\section*{Problem and conventions}

A photon lifts an electron from a $2p$ core level of a model wiring metal into the conduction band (an $\mathrm{L}_{2,3}$ edge). Derive the response near threshold to leading logarithmic order by two independent methods, and state what each assumes.

Take $\hbar=1$ and zero temperature. The model keeps one core sublevel, whose hole, created by $b^\dagger$, is immobile and has infinite lifetime. Of the $s$ and $d$ waves allowed by the dipole rule it keeps the $s$ wave. The levels $\epsilon_k$, measured from the Fermi level, cover $-\xi_0<\epsilon<\xi_0$ with constant density $N_0$ per spin. The electrons do not interact with one another, and the hole attracts them with a constant matrix element $-V$, where $V>0$:
\begin{equation}\label{eq:H}
H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}+E_b\,b^\dagger b-V\,b^\dagger b\sum_\sigma\psi^\dagger_\sigma\psi_\sigma ,\qquad \psi_\sigma=\sum_k c_{k\sigma}.
\end{equation}
The photon acts through $D^\dagger=\psi^\dagger_\uparrow b^\dagger$ on the state $|0\rangle$, the Fermi sea without a core hole. The photon energy $\omega$ and the final energies $E_f$ are measured from the threshold, all shifts included. Define
\begin{equation}\label{eq:chi}
\chi(\omega)=\frac1{N_0}\sum_f\frac{|\langle f|D^\dagger|0\rangle|^2}{E_f-\omega-i0},\qquad I(\omega)=\frac1\pi\,\mathrm{Im}\,\chi(\omega).
\end{equation}
By the golden rule the absorption is proportional to $I$, which for $V=0$ is a unit step at threshold. Put
\begin{equation}
g=N_0V,\qquad L=\ln\frac{\xi_0}{|\omega|}.
\end{equation}
The leading logarithmic limit is $g\to0$, $L\to\infty$ at fixed $gL$; it retains the terms $g^nL^{n+1}$ of $\chi$. The result to be derived in this limit is
\begin{equation}\label{eq:result}
\chi=\frac{e^{2gL}-1}{2g}\quad(\omega<0),\qquad I=\Big(\frac{\xi_0}{\omega}\Big)^{2g}\quad(\omega>0).
\end{equation}

\section*{Route A: parquet summation}

\subsection*{A1. The two logarithms}

Let an electron scatter from $\epsilon$ to $\epsilon'$ in the presence of the hole, at total energy $\omega<0$. Write the amplitude as $-\gamma/N_0$, so that $\gamma=g$ in first order. Two processes contribute in second order.

In the \emph{direct} process the electron passes through an empty level $e$, with energy denominator $\omega-e$. In the \emph{crossed} process a sea electron is first lifted from $-e$ to $\epsilon'$, and the incoming electron then fills the vacancy. The denominator is $\omega-\epsilon-\epsilon'-e$, and the exchange of the two electrons supplies a minus sign. Hence
\begin{equation}
\gamma=g+g^2\int_0^{\xi_0}\frac{de}{e+|\omega|}-g^2\int_0^{\xi_0}\frac{de}{e+|\omega|+\epsilon+\epsilon'} .
\end{equation}
To logarithmic accuracy a sum of energies is replaced by its largest term. Introduce the scales $x=\ln(\xi_0/\epsilon)$ and $y=\ln(\xi_0/\epsilon')$; a larger scale means a lower energy. The propagator of the electron and core hole, integrated over the electron energy, becomes $\int d\epsilon/(\epsilon+|\omega|)\to\int_0^L dx$, and
\begin{equation}\label{eq:second}
\gamma=g+g^2L-g^2\min(x,y).
\end{equation}
Attach a pair propagator to each side and use $\int_0^L\!\int_0^L\min(x,y)\,dx\,dy=L^3/3$. With the free term $L$ this gives
\begin{equation}\label{eq:series}
\chi=L+gL^2+g^2\Big(L^3-\frac{L^3}{3}\Big)+\dots
\end{equation}

\subsection*{A2. The single ladder}

If the direct process alone is repeated, each rung adds a factor $gL$:
\begin{equation}\label{eq:ladder}
\chi_{\rm lad}=\sum_{n=0}^\infty g^nL^{n+1}=\frac{L}{1-gL}.
\end{equation}
This has a pole at $\omega=-\xi_0e^{-1/g}$. But the omitted term $-g^2L^3/3$ in Eq.~\eqref{eq:series} is of the same order as the retained term $g^2L^3$. Both channels must therefore be summed together.

\subsection*{A3. The parquet equations}

Call a \emph{section} a cut through one electron line and the core line that divides a vertex diagram in two. A direct section separates the incoming pair from the outgoing pair. A crossed section separates the incoming electron and the outgoing hole from the other two legs. No diagram has sections of both kinds, so the full vertex is the sum of a part $\phi_d$ with direct sections, a part $\phi_c$ with crossed sections, and a part with neither.

The counting premise of this route is that leading logarithms come from loops that are sections of the diagram or of its nested blocks. The part with neither kind of section is then replaced by $g$, and the self-energy of the hole is dropped. For the second-order self-energy the count is explicit. Particle--hole pairs of energy $E<\xi_0$ have density $N_0^2E$ per spin, so the weight of the hole changes by the fraction
\begin{equation}\label{eq:weight}
-2g^2\int_0^{\xi_0}\frac{E\,dE}{(E+|\omega|)^2}\simeq-2g^2L ,
\end{equation}
which vanishes in the leading logarithmic limit.

Let $\gamma(l)$ be the full vertex with all its logarithms cut off at the scale $l$. A diagram of $\phi_d(l)$ is a chain of blocks joined by direct sections, each integrated from $0$ to $l$. Divide the region of integration according to which section has the largest scale, and call that scale $x$.

The other sections of the chain are then restricted to scales below $x$. The crossed logarithms inside a block are cut off by the highest energy on its legs, as in Eq.~\eqref{eq:second}, so they too are restricted to scales below $x$. Any vertex diagram can stand on either side of the chosen section, and each configuration is counted once. Each side therefore sums to $\gamma(x)$.

The same argument holds for $\phi_c$, with the opposite sign for the chosen section. Thus
\begin{equation}\label{eq:parquet}
\begin{aligned}
\gamma(l)&=g+\phi_d(l)+\phi_c(l),\\
\phi_d(l)&=\int_0^l\gamma(x)^2\,dx,\qquad \phi_c(l)=-\int_0^l\gamma(x)^2\,dx .
\end{aligned}
\end{equation}
Each channel is inserted in the other through $\gamma$. The two integrals cancel, and so
\begin{equation}\label{eq:gamma}
\gamma(l)=g,\qquad \phi_d(l)=g^2l,\qquad \phi_c(l)=-g^2l .
\end{equation}

\subsection*{A4. Photon vertex and response}

Let $\Lambda(l)$ be the full vertex for creating the pair, cut off at $l$ and normalised to the bare value $1$. Every correction to it contains a direct section. Choose again the section of largest scale: the photon side sums to $\Lambda(x)$ and the other side to $\gamma(x)$. In a diagram of $\chi$ both sides end on a photon, and both sum to $\Lambda(x)$. Therefore
\begin{equation}\label{eq:Lambda}
\Lambda(l)=1+\int_0^l\Lambda(x)\gamma(x)\,dx,\qquad \chi=\int_0^L\Lambda(x)^2\,dx .
\end{equation}
With $\gamma=g$ the first equation reads $\Lambda'=g\Lambda$, $\Lambda(0)=1$. Hence $\Lambda=e^{gl}$ and
\begin{equation}\label{eq:A}
\chi=\int_0^Le^{2gx}\,dx=\frac{e^{2gL}-1}{2g}=L+gL^2+\frac23g^2L^3+\dots
\end{equation}
The expansion agrees with Eq.~\eqref{eq:series}. The sum is finite at every finite $L$, so the ladder pole is spurious. Indeed, deleting $\phi_c$ from Eq.~\eqref{eq:parquet} gives $\gamma=g/(1-gl)$ and $\Lambda=1/(1-gl)$, and Eq.~\eqref{eq:Lambda} then returns Eq.~\eqref{eq:ladder}.

As a check, sum the direct channel as a Bethe--Salpeter equation. Its kernel is $g+\phi_c$, with the crossed sections cut off at $\min(x,y)$. The amplitude $R(x)$ for creating the electron at scale $x$ obeys
\begin{equation}
R(x)=1+\int_0^L\big[g-g^2\min(x,y)\big]R(y)\,dy,\qquad \chi=\int_0^LR(x)\,dx .
\end{equation}
This implies $R''=g^2R$, $R'(L)=0$ and $R(0)=1+g\chi$. The solution is $R=e^{gL}\cosh[g(L-x)]$, and $\chi=e^{gL}\sinh(gL)/g$ equals Eq.~\eqref{eq:A}.

\subsection*{A5. Absorption}

By Eq.~\eqref{eq:chi}, $\chi$ is analytic in the upper half of the $\omega$ plane. Continuing to $\omega>0$ replaces $L$ by $\ln(\xi_0/\omega)+i\pi$, so
\begin{equation}
I(\omega)=\frac{\sin2\pi g}{2\pi g}\Big(\frac{\xi_0}{\omega}\Big)^{2g}.
\end{equation}
The prefactor tends to $1$ as $g\to0$, which completes the derivation of Eq.~\eqref{eq:result}.

\section*{Route B: one-body problem with a transient potential}

\subsection*{B1. Reduction}

Work in imaginary time, with
\begin{equation}\label{eq:F}
F(\tau)=\int_0^\infty I(\omega)e^{-\omega\tau}\,d\omega,\qquad \chi(\omega<0)=\int_0^\infty F(\tau)e^{-|\omega|\tau}\,d\tau .
\end{equation}
Up to an exponential in $\tau$ that fixes the threshold, $N_0F=\langle0|D(\tau)D^\dagger(0)|0\rangle$. Since $b^\dagger b$ commutes with $H$, the electrons feel the one-body potential $-V$ at times $0<s<\tau$ and no potential outside this interval. Wick's theorem and the linked-cluster theorem then give, up to the same exponential,
\begin{equation}\label{eq:factor}
N_0F(\tau)=G(\tau,0)\,e^{2C(\tau)},\qquad e^{C}=\Big\langle T\exp\Big(V\int_0^\tau\psi^\dagger\psi\,ds\Big)\Big\rangle .
\end{equation}
Here $T$ orders times, $C$ is the sum of closed loops for one spin, and $G(s,s')$ is the normalised propagator $\langle T\psi(s)\psi^\dagger(s')\rangle$ in the transient potential, defined without a minus sign. It obeys
\begin{equation}
\begin{aligned}
G(s,s')&=G_0(s-s')+V\int_0^\tau G_0(s-u)\,G(u,s')\,du,\\
G_0(s)&=N_0\,\frac{1-e^{-\xi_0|s|}}{s}.
\end{aligned}
\end{equation}
For $\xi_0\tau\gg1$ replace $G_0$ by its long-time form. Because $G_0$ is odd, this is the principal value $N_0\,\mathrm P(1/s)$ with no contact term:
\begin{equation}\label{eq:singular}
G(s,s')-g\,\mathrm P\!\int_0^\tau\frac{G(u,s')}{s-u}\,du=N_0\,\mathrm P\frac1{s-s'} .
\end{equation}

\subsection*{B2. Solution of the singular equation}

Let $X(s)=[s/(\tau-s)]^a$ with $|a|<1$. The function $[z/(z-\tau)]^a$ is analytic off the segment $[0,\tau]$, tends to $1$ at infinity, and has the values $e^{\mp i\pi a}X(u)$ at $z=u\pm i0$. Cauchy's formula gives
\begin{equation}
\Big(\frac{z}{z-\tau}\Big)^a-1=\frac{\sin\pi a}{\pi}\int_0^\tau\frac{X(u)}{z-u}\,du .
\end{equation}
Averaging over the two sides of the segment yields
\begin{equation}\label{eq:hilbert}
\mathrm P\!\int_0^\tau\frac{X(u)}{s-u}\,du=\pi\cot(\pi a)\,X(s)-\frac{\pi}{\sin\pi a}.
\end{equation}
With $\delta_D$ the Dirac function, try
\begin{equation}
G(s,s')=N_0\Big[p\,\frac{X(s)}{X(s')}\,\mathrm P\frac1{s-s'}+q\,\delta_D(s-s')\Big].
\end{equation}
The product of principal values is resolved by the Poincar\'e--Bertrand formula,
\begin{equation}
\begin{aligned}
\mathrm P\frac1{s-u}\,\mathrm P\frac1{u-s'}={}&\mathrm P\frac1{s-s'}\Big[\mathrm P\frac1{s-u}+\mathrm P\frac1{u-s'}\Big]\\
&-\pi^2\delta_D(s-u)\,\delta_D(u-s').
\end{aligned}
\end{equation}
By Eq.~\eqref{eq:hilbert}, the left side of Eq.~\eqref{eq:singular}, divided by $N_0$, becomes
\begin{equation}
\begin{aligned}
&\Big[p\,(1-\pi g\cot\pi a)\frac{X(s)}{X(s')}+g\,(\pi p\cot\pi a-q)\Big]\mathrm P\frac1{s-s'}\\
&\qquad+(q+\pi^2gp)\,\delta_D(s-s').
\end{aligned}
\end{equation}
Matching to the right side requires $\tan\pi a=\pi g$, $q=-\pi^2gp$ and $p\,(1+\pi^2g^2)=1$.

At the Fermi level the retarded local propagator of the free band is $-i\pi N_0$. The T-matrix of the static potential is therefore $-V/(1-i\pi g)=-e^{i\delta}\sin\delta/(\pi N_0)$, with the phase shift $\delta=\arctan\pi g$. We select the solution that joins the perturbation series as $g\to0$, which has $a=\delta/\pi$:
\begin{equation}\label{eq:G}
G(s,s')=N_0\cos^2\delta\,\Big[\frac{X(s)}{X(s')}\,\mathrm P\frac1{s-s'}-\pi\tan\delta\;\delta_D(s-s')\Big].
\end{equation}

\subsection*{B3. Open line and closed loops}

The long-time form of $G_0$ does not resolve times shorter than $1/\xi_0$, so the end points are taken at $s=\tau-1/\xi_0$ and $s'=1/\xi_0$. Then $X(s)/X(s')\simeq(\xi_0\tau)^{2a}$ and
\begin{equation}\label{eq:open}
G(\tau,0)\simeq N_0\cos^2\delta\;\frac{(\xi_0\tau)^{2a}}{\tau}.
\end{equation}
Changing the cutoff time by a fixed factor $\lambda$ multiplies this by $\lambda^{-2a}$ and leaves the exponent unchanged.

For the closed loops, differentiate the definition of $C$ in Eq.~\eqref{eq:factor}:
\begin{equation}
\frac{\partial C}{\partial V}=-\int_0^\tau G(s,s+0)\,ds .
\end{equation}
Split Eq.~\eqref{eq:G} by writing $X(s)/X(s')=1+[X(s)/X(s')-1]$. The part that depends on $s-s'$ alone describes the permanent potential. With the band cutoff restored it is a constant at equal times, so it adds to $C$ a term proportional to $\tau$, a shift of the threshold. The remainder is smooth at $s'=s$, where it equals
\begin{equation}
N_0\cos^2\delta\;\frac{X'(s)}{X(s)}=N_0\,a\cos^2\delta\,\Big(\frac1s+\frac1{\tau-s}\Big).
\end{equation}
Integrate from $1/\xi_0$ to $\tau-1/\xi_0$, and use $da/dg=\cos^2\delta$ and $C=0$ at $g=0$:
\begin{equation}\label{eq:closed}
\frac{\partial C}{\partial g}=-2a\,\frac{da}{dg}\,\ln(\xi_0\tau),\qquad C=-a^2\ln(\xi_0\tau).
\end{equation}

\subsection*{B4. Exponent and leading logarithmic limit}

Equations \eqref{eq:factor}, \eqref{eq:open} and \eqref{eq:closed} give
\begin{equation}\label{eq:alpha}
F(\tau)\simeq K\,\frac{(\xi_0\tau)^\alpha}{\tau},\qquad \alpha=\frac{2\delta}{\pi}-\sum_j\Big(\frac{\delta_j}{\pi}\Big)^2 ,
\end{equation}
where the constant $K$ depends on the cutoff and tends to $1$ as $g\to0$. The sum runs over the scattering channels, spin included, because each independent channel contributes its own closed loops. Equation~\eqref{eq:H} has two channels with $\delta_j=\delta$, so $\alpha=2a-2a^2$ lies between $0$ and $1/2$.

The Laplace transform of $\omega^{-\alpha}$ is $\Gamma(1-\alpha)\tau^{\alpha-1}$, with $\Gamma$ Euler's function. The threshold law belonging to Eq.~\eqref{eq:alpha} is therefore
\begin{equation}\label{eq:IB}
I(\omega)\simeq\frac{K}{\Gamma(1-\alpha)}\Big(\frac{\xi_0}{\omega}\Big)^\alpha .
\end{equation}
In the integral for $\chi$ in Eq.~\eqref{eq:F}, times below $1/\xi_0$ contribute at most $1$, since $F(\tau)\le F(0)=\xi_0$. The remaining times give
\begin{equation}\label{eq:chiB}
K\int_{1/\xi_0}^\infty\frac{d\tau}{\tau}\,(\xi_0\tau)^\alpha e^{-|\omega|\tau}=K\,\frac{\Gamma(1+\alpha)\,e^{\alpha L}-1}{\alpha}+O(e^{-L}).
\end{equation}
Now $a=g+O(g^3)$, so
\begin{equation}\label{eq:expand}
\alpha=2g-2g^2+O(g^3).
\end{equation}
As $g\to0$ at fixed $gL$, we have $\alpha L\to2gL$ and $g/\alpha\to1/2$, while $K$ and both gamma functions tend to $1$. The short times drop out of $g\chi$, which tends to $(e^{2gL}-1)/2$, and Eq.~\eqref{eq:IB} becomes $I=(\xi_0/\omega)^{2g}$. This is Eq.~\eqref{eq:result} again.

\section*{What each route assumes}

\paragraph{Both routes.} They use the Hamiltonian \eqref{eq:H}: zero temperature, independent electrons, a flat symmetric band, a constant matrix element, and a hole without recoil, decay or spin exchange. They require $|\omega|\ll\xi_0$, with $\omega$ measured from the shifted threshold.

\paragraph{Route A.}
\begin{enumerate}
\item The coupling is weak and the logarithm large, with $gL$ fixed. The route thus determines the exponent to first order in $g$.
\item Self-energies and higher vertex diagrams without sections carry no leading logarithms. Equation~\eqref{eq:weight} shows this for the lowest self-energy; for the others it is a premise.
\item Each logarithm is cut off sharply by the largest energy involved. This reduces the parquet equations to one variable.
\item The leading logarithmic sum may be continued from $\omega<0$ to $\omega>0$.
\end{enumerate}
The constancy of $\gamma$ follows because the two logarithms in Eq.~\eqref{eq:second} have equal and opposite coefficients.

\paragraph{Route B.}
\begin{enumerate}
\item The hole number is conserved and $H$ is quadratic in the electrons at fixed hole number. This gives the factorisation \eqref{eq:factor}.
\item For $\xi_0\tau\gg1$ the propagator may be replaced by its long-time form, with the band entering through a cutoff at the end points. This fixes $\alpha$ and leaves $K$ undetermined at finite $g$.
\item The solution of the singular equation is the one continuous with perturbation theory.
\end{enumerate}
No expansion in $g$ is made before Eq.~\eqref{eq:expand}, and no class of diagrams is selected. Agreement with Eq.~\eqref{eq:A} is therefore an independent check of the counting premise of Route A.

\paragraph{Common range.} Apart from constants, the power laws of Routes B and A differ by the factor $e^{-(2g-\alpha)L}$. By Eq.~\eqref{eq:expand} its exponent is $-2g^2L$ to lowest order, which is the term \eqref{eq:weight} dropped in Route A. Equation~\eqref{eq:result} thus holds for $g\ll1$, $L\gg1$ and $g^2L\ll1$.

For the model metal take the assumed values $\xi_0=$ 5 eV and $g=$ 0.15. The ladder puts its spurious pole 6.36 meV below threshold. At 500 meV below threshold the ladder gives $\chi=$ 3.52 and the parquet sum 3.32; at 20 meV below threshold they give 32.1 and 14.1. The phase shift is 0.440 rad, so the model has $\alpha=$ 0.241, against $2g=$ 0.300. Between 500 meV and 20 meV above threshold, its absorption rises by a factor of 2.63 according to Eq.~\eqref{eq:result} and of 2.17 according to Eq.~\eqref{eq:IB}.

The ladder shoots up on approaching its spurious pole at $|\omega|=$ 6.36 meV, just beyond the left edge of the plot, while the parquet sum grows smoothly towards a power law. The curves show $\chi$ below threshold for $\xi_0=$ 5 eV and $g=$ 0.15, together with the free response $\chi=L$. Far from threshold the two sums nearly coincide, because they first differ in order $g^2L^3$, where the crossed channel enters.

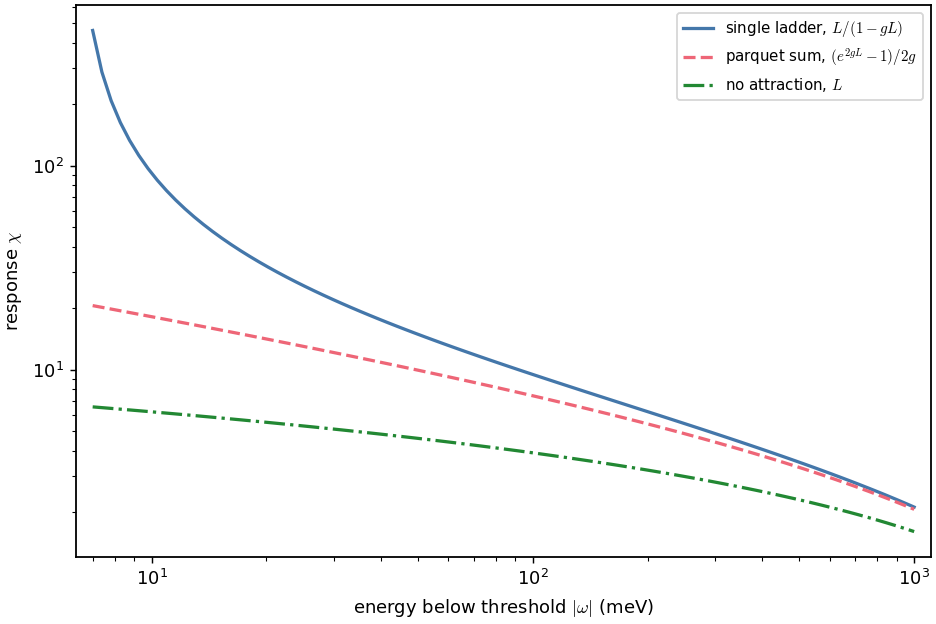

